# Amplitude reduction factor in the sudden approximation

**Statement.** An absorber with $N$ electrons loses one electron from the core spin-orbital $c$. The other $N-1$ electrons are called passive. They occupy $\varphi_1,\dots,\varphi_{N-1}$ before the absorption and the relaxed spin-orbitals $\varphi'_1,\dots,\varphi'_{N-1}$ in the lowest final channel, the main line. In the sudden approximation the main line has the weight

$$S_0^2=\left|\langle\Phi'_0|\Phi\rangle\right|^2=\left|\det\langle\varphi'_i|\varphi_j\rangle\right|^2 ,$$

and all shake channels together have the weight $1-S_0^2$. For Li$^+$, with a 1s exponent $Z-\tfrac{5}{16}$ that relaxes to $Z=3$, this gives $S_0^2=$ 0.9910.

**Conventions.** $\Phi$ and $\Phi'_0$ are normalised Slater determinants of the passive electrons. Each set of spin-orbitals is orthonormal. Lengths and orbital exponents are in atomic units, and energies in formulas are in hartree. The nucleus is fixed and the Hamiltonian is nonrelativistic.

## Problem 1. Factorisation of the transition amplitude

Let $k$ be the photoelectron spin-orbital and $D=\sum_i d(i)$ the dipole operator. Assume that

- $k$ is orthogonal to $c$ and to every $\varphi_j$;
- every $\varphi'_i$ is orthogonal to $c$.

Show that the amplitude between the $N$-electron determinants is

$$\langle k\,\varphi'_1\cdots\varphi'_{N-1}|D|c\,\varphi_1\cdots\varphi_{N-1}\rangle=\langle k|d|c\rangle\,\det s,\qquad s_{ij}=\langle\varphi'_i|\varphi_j\rangle ,$$

and that $\det s=\langle\Phi'_0|\Phi\rangle$.

### Solution

*Overlap of determinants.* Write both determinants of $M$ electrons as signed sums over permutations, each with the prefactor $1/\sqrt{M!}$. The integral of a pair of terms is a product of $M$ orbital overlaps. Relabelling the electrons turns each term of the left determinant into its unpermuted product, with the sign carried over to the right one. The $M!$ equal contributions cancel the prefactor $1/M!$, and what remains is

$$\sum_P \operatorname{sgn}(P)\prod_i\langle\varphi'_i|\varphi_{P(i)}\rangle=\det s .$$

With $M=N-1$ this is $\langle\Phi'_0|\Phi\rangle$.

*One-electron operator.* The product $\prod_i[1+\lambda d(i)]$ acts on each orbital of the right-hand determinant separately. By the overlap rule its matrix element is $\det(\mathsf S+\lambda\mathsf D)$, where $\mathsf S$ and $\mathsf D$ contain the overlaps and dipole elements of all $N$ final with all $N$ initial spin-orbitals. The coefficient of $\lambda$ in the product is $D$, so

$$\langle D\rangle=\left.\frac{d}{d\lambda}\det(\mathsf S+\lambda\mathsf D)\right|_{\lambda=0}.$$

Put $k$ in the first row and $c$ in the first column. By the first assumption the first row of $\mathsf S$ vanishes, so the first row of $\mathsf S+\lambda\mathsf D$ is proportional to $\lambda$. To first order, the other rows can then be taken at $\lambda=0$. By the second assumption their entries in the first column vanish. Expansion along the first column leaves $\lambda\langle k|d|c\rangle\det s$, which proves the claim.

## Problem 2. Main line, shake weight and fine structure

Let $\Phi'_m$ be the determinants formed from a complete orthonormal set of relaxed orbitals, with $m=0$ the main line. The sudden approximation takes the amplitude of every channel as $\langle k|d|c\rangle\langle\Phi'_m|\Phi\rangle$. Show that the weights $P_m=|\langle\Phi'_m|\Phi\rangle|^2$ obey

$$P_0=S_0^2,\qquad \sum_{m\ne0}P_m=1-S_0^2 .$$

Let channel $m$ have the excitation energy $\Delta_m$ above the main line. Assume that all channels are open and share the constant one-electron background $\mu_a$ and the one-electron fine structure $\chi_1$. Show that the fine structure of the total absorption is

$$\chi(E)=S_0^2\,\chi_1(E)+R(E),\qquad |R|\le(1-S_0^2)\max|\chi_1| .$$

Sums over $m$ include integrals over continuum channels.

### Solution

*Weights.* The determinants $\Phi'_m$ form a complete orthonormal set for the passive electrons. Therefore

$$\sum_m P_m=\sum_m\langle\Phi|\Phi'_m\rangle\langle\Phi'_m|\Phi\rangle=\langle\Phi|\Phi\rangle=1 .$$

The term $m=0$ is $S_0^2$ by definition, and the remainder is the shake weight.

*Fine structure.* A channel that spends $\Delta_m$ on the ion leaves the photoelectron with that much less energy. The absorption is the weighted sum

$$\mu(E)=\mu_a\sum_mP_m\left[1+\chi_1(E-\Delta_m)\right].$$

Since the weights add up to one, the background is $\mu_a$, and

$$\chi=\frac{\mu-\mu_a}{\mu_a}=S_0^2\chi_1(E)+\sum_{m\ne0}P_m\,\chi_1(E-\Delta_m).$$

The last sum is $R$. Replacing each $\chi_1$ in it by the largest modulus gives the stated bound. If $R$ is dropped, $S_0^2$ is the factor that multiplies the one-electron EXAFS amplitude.

*Why the determinant is needed.* Suppose that two relaxed orbitals are the initial ones rotated into each other by an angle $\theta$:

$$s=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},\qquad \det s=1 .$$

The two-electron state has not changed, and $S_0^2=1$. The product of the diagonal overlaps would give $\cos^4\theta$ after squaring. The weight is thus a product of single-orbital factors when $s$ is diagonal, but in general the determinant must be kept.

## Problem 3. Overlap of Slater orbitals

A Slater orbital has the normalised radial function

$$R_{n\zeta}(r)=\frac{(2\zeta)^{n+1/2}}{\sqrt{(2n)!}}\,r^{n-1}e^{-\zeta r}.$$

Show that a change of exponent from $\zeta$ to $\zeta'$, at fixed $n$, angular function and spin, gives the overlap

$$\langle n\zeta'|n\zeta\rangle=\left[\frac{2\sqrt{\zeta\zeta'}}{\zeta+\zeta'}\right]^{2n+1}.$$

Show further that one such passive electron gives

$$S_0^2=(1-\delta^2)^{2n+1},\qquad \delta=\frac{\zeta'-\zeta}{\zeta'+\zeta},\qquad 1-S_0^2\le(2n+1)\,\delta^2 .$$

### Solution

The angular and spin parts are normalised and equal, so they contribute a factor of one. The radial integral is

$$\int_0^\infty R_{n\zeta'}R_{n\zeta}\,r^2dr=\frac{(4\zeta\zeta')^{n+1/2}}{(2n)!}\int_0^\infty r^{2n}e^{-(\zeta+\zeta')r}dr=\frac{(4\zeta\zeta')^{n+1/2}}{(\zeta+\zeta')^{2n+1}},$$

because the last integral equals $(2n)!/(\zeta+\zeta')^{2n+1}$. This is the stated overlap.

Squaring it gives $[4\zeta\zeta'/(\zeta+\zeta')^2]^{2n+1}$. From $(\zeta+\zeta')^2-(\zeta'-\zeta)^2=4\zeta\zeta'$, the bracket is $1-\delta^2$. Bernoulli's inequality, $(1-x)^p\ge1-px$ for $0\le x\le1$ and $p\ge1$, then gives the bound on the shake weight. The loss of amplitude is of second order in the change of exponent.

Bernoulli's inequality replaces the shake weight $1-(1-\delta^2)^{2n+1}$ of one passive electron by the bound $(2n+1)\delta^2$, and the figure shows both against $\delta$ for $n=1$ and $n=3$. For small $\delta$ the bound nearly coincides with the full result. As $\delta$ grows it rises above the full result, and the gap is wider for $n=3$.

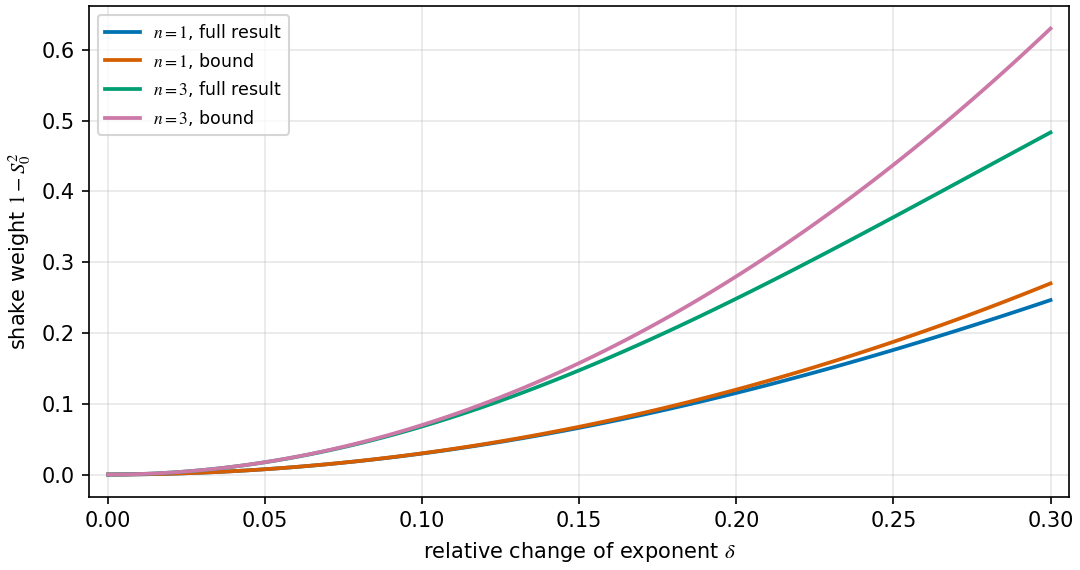

*Several passive electrons.* Let each combination of angular function and spin occur at most once among the passive electrons, and let relaxation change the exponents alone. Then $s$ is diagonal and

$$S_0^2=\prod_j\left[\frac{2\sqrt{\zeta_j\zeta'_j}}{\zeta_j+\zeta'_j}\right]^{2(2n_j+1)} .$$

If a combination occurs more than once, the orbitals that share it must first be made orthonormal within each set, and the determinant of Problem 1 applies.

## Problem 4. The exponent before the absorption

Two electrons of opposite spin occupy the same orbital $\varphi=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$ around a nucleus of charge $Z$. Show that the energy is

$$E(\zeta)=\zeta^2-2Z\zeta+\tfrac58\zeta ,$$

and that its minimum lies at $\zeta=Z-\tfrac5{16}$. Show also that after the loss of one electron the lowest state of the other has the exponent $\zeta'=Z$.

### Solution

*One electron.* With $u(r)=2\zeta^{3/2}re^{-\zeta r}$ the energy of one electron in the field of the nucleus is

$$\int_0^\infty\left[\tfrac12(u')^2-\frac Zr u^2\right]dr=\tfrac12\zeta^2-Z\zeta .$$

Two electrons contribute twice this amount.

*Repulsion.* The potential energy of a unit negative charge in the field of the other electron is

$$V(r)=\frac1r\int_0^r u(s)^2ds+\int_r^\infty\frac{u(s)^2}{s}ds=\frac1r-e^{-2\zeta r}\left(\zeta+\frac1r\right).$$

Averaging it over the density $u^2$ gives

$$\int_0^\infty u^2V\,dr=4\zeta^3\left[\frac1{4\zeta^2}-\frac1{32\zeta^2}-\frac1{16\zeta^2}\right]=\tfrac58\zeta .$$

There is no exchange term, since the spins are opposite. The sum of the contributions is $E(\zeta)$.

*Minimum.* The condition $2\zeta-2Z+\tfrac58=0$ gives $\zeta=Z-\tfrac5{16}$. The second derivative is $2$, so this is a minimum.

*After the absorption.* The remaining electron moves in the field of the nucleus alone, since the sudden approximation leaves out its interaction with the photoelectron. Its Hamiltonian is hydrogenic with charge $Z$, and its ground state is the 1s function with exponent $Z$.

## Problem 5. Application to Li$^+$

Show that a two-electron ion described as in Problem 4 has

$$S_0^2=\left[1-\frac{25}{(32Z-5)^2}\right]^3 .$$

For Li$^+$, show that

| Quantity | Value |
|---|---|
| exponent before absorption, $\zeta$ | 2.6875 |
| overlap of the passive electron | 0.9955 |
| main-line weight $S_0^2$ | 0.9910 |
| total shake weight $1-S_0^2$ | 0.00903 |
| weight of the 2s shake-up channel | 0.00433 |
| mean excitation energy of the shake channels | 147 eV |

and that part of the shake weight belongs to shake-off, in which the passive electron also leaves the ion.

### Solution

*Premises of the factorisation.* Let the spin-up 1s electron absorb the photon. The dipole rule sends it into a p wave, which is orthogonal to both initial spin-orbitals. The passive electron has spin down, so all its final orbitals are orthogonal to the spin-up core orbital. Both assumptions of Problem 1 hold. The other choice of spin gives the same weights, and the common factor of two in the intensity cancels from $P_m$.

*Main line.* There is one passive electron, with $n=1$, $\zeta=Z-\tfrac5{16}$ and $\zeta'=Z$. Hence

$$\delta=\frac{5/16}{2Z-5/16}=\frac5{32Z-5},$$

and Problem 3 gives the formula for $S_0^2$. For $Z=3$ the fraction is $\delta=5/91$, so

$$S_0^2=\left[1-\left(\tfrac5{91}\right)^2\right]^3=\text{0.9910} .$$

The shake weight is 0.903 percent, below the bound $3\delta^2$, which is 0.906 percent.

*The 2s channel.* The passive electron starts in an s orbital, so shake-up leads to $n$s states of Li$^{2+}$. The 2s radial function is $R_{2s}=\tfrac{1}{\sqrt2}Z^{3/2}(1-\tfrac12Zr)e^{-Zr/2}$. With $a=\zeta+\tfrac12Z$ its overlap with the initial orbital is

$$\sqrt2\,(\zeta Z)^{3/2}\left[\frac{2}{a^3}-\frac{3Z}{a^4}\right]=\frac{2\sqrt2\,(\zeta Z)^{3/2}(\zeta-Z)}{a^4}.$$

Its square is 0.00433, which is 48.0 percent of the total shake weight. The overlap vanishes for $\zeta=Z$, as the orthogonality of 1s and 2s demands.

*Mean excitation energy.* Let $h'$ be the Hamiltonian of the passive electron after the absorption. Its eigenstates are the final channels, so $\sum_mP_m E_m=\langle\varphi|h'|\varphi\rangle$. Problem 4 gives this average, and subtraction of the main-line energy $-\tfrac12Z^2$ yields

$$\sum_mP_m\Delta_m=\tfrac12\zeta^2-Z\zeta+\tfrac12Z^2=\tfrac12(Z-\zeta)^2 .$$

For Li$^+$ this is 1.33 eV. The main line has $\Delta_0=0$, so the whole amount comes from the shake channels. Division by their weight gives their mean excitation energy,

$$\overline{\Delta}=\frac{(Z-\zeta)^2}{2(1-S_0^2)}=\text{147}\ \text{eV}.$$

*Shake-off.* Every bound shake-up state lies below the ionisation limit of Li$^{2+}$, which is $\tfrac12Z^2$ hartree, or 122 eV, above the main line. The mean excitation energy exceeds this limit. Bound states alone cannot produce such a mean, so shake-off channels have a positive weight.

*Fine structure.* Take Li$^+$ as the absorber in a structure whose neighbours leave the orbitals of this model unchanged. Under the premises of Problem 2, its main channel contributes $\chi=S_0^2\chi_1$ with $S_0^2=$ 0.9910. The shake channels can add or remove at most 0.903 percent of the largest one-electron amplitude.